Wanjiru and Mateo are looking at the 2p state of hydrogen, solved exactly without relativity, and at a smoother pseudo wave built to replace it inside a sphere of radius $R = 5$ bohr. The true wave holds one electron over all space. They disagree about what has happened to that electron's charge.

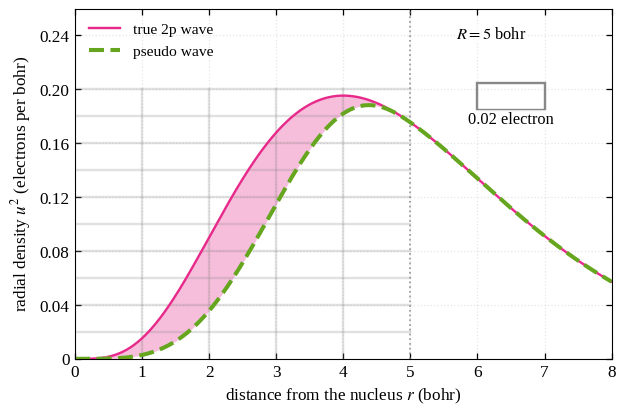

**Mateo:** The smoothing has pushed charge outward. The dashed peak sits farther from the nucleus than the solid one, so I read this as a rearrangement inside the sphere, with the norm conserved.

**Wanjiru:** I read it as a loss. The pseudo wave holds less than one electron.

**Mateo:** How can you tell that from the shapes alone?

**Wanjiru:** Follow the dashed curve from the origin to the dotted line. If charge had only moved, the dashed curve would have to rise above the solid one somewhere to pay back what it lost. Where does it?

**Mateo:** Nowhere. It stays below until they merge, and beyond $R$ they coincide. So the whole pink band is a deficit, with nothing to cancel it.

**Wanjiru:** And you can measure it. The vertical axis is electrons per bohr, so area is charge, and each grid box is worth 0.02 electron. Start with the column from 2 to 3 bohr.

**Mateo:** The band is about 0.06 tall all the way across. Three boxes, 0.06 electron. The columns on either side need partial boxes pieced together, and the two end columns add only slivers.

**Wanjiru:** Finish the count and call the total charge $q$. An ultrasoft pseudopotential allows this deficit, but it has to keep the books: an overlap operator $S$ puts $q$ back whenever a norm is taken. The pseudo wave $\phi$ then obeys $H\phi = \varepsilon S\phi$, with the correct 2p energy $\varepsilon = -0.125$ hartree.

**Mateo:** Suppose I keep that $H$ but forget $S$, and solve an ordinary eigenvalue problem. What does the missing charge do to the energy?

**Wanjiru:** Use $\phi$ as a trial function. Its norm with $S$ is one, so $\langle\phi|H|\phi\rangle = \varepsilon$. Its bare norm is only $1-q$. The variational principle then gives

$$E_{\min} \le \frac{\varepsilon}{1-q}.$$

**Mateo:** The energy is negative and I'm dividing by less than one, so the level sinks. The missing charge makes the electron look too strongly bound.

**Wanjiru:** Put your box count in. If you pieced the partial boxes together well, the bound lands close to $-0.144$ hartree.

**Mateo:** So the pink area alone tells me that forgetting $S$ costs at least 0.019 hartree, about half an electronvolt.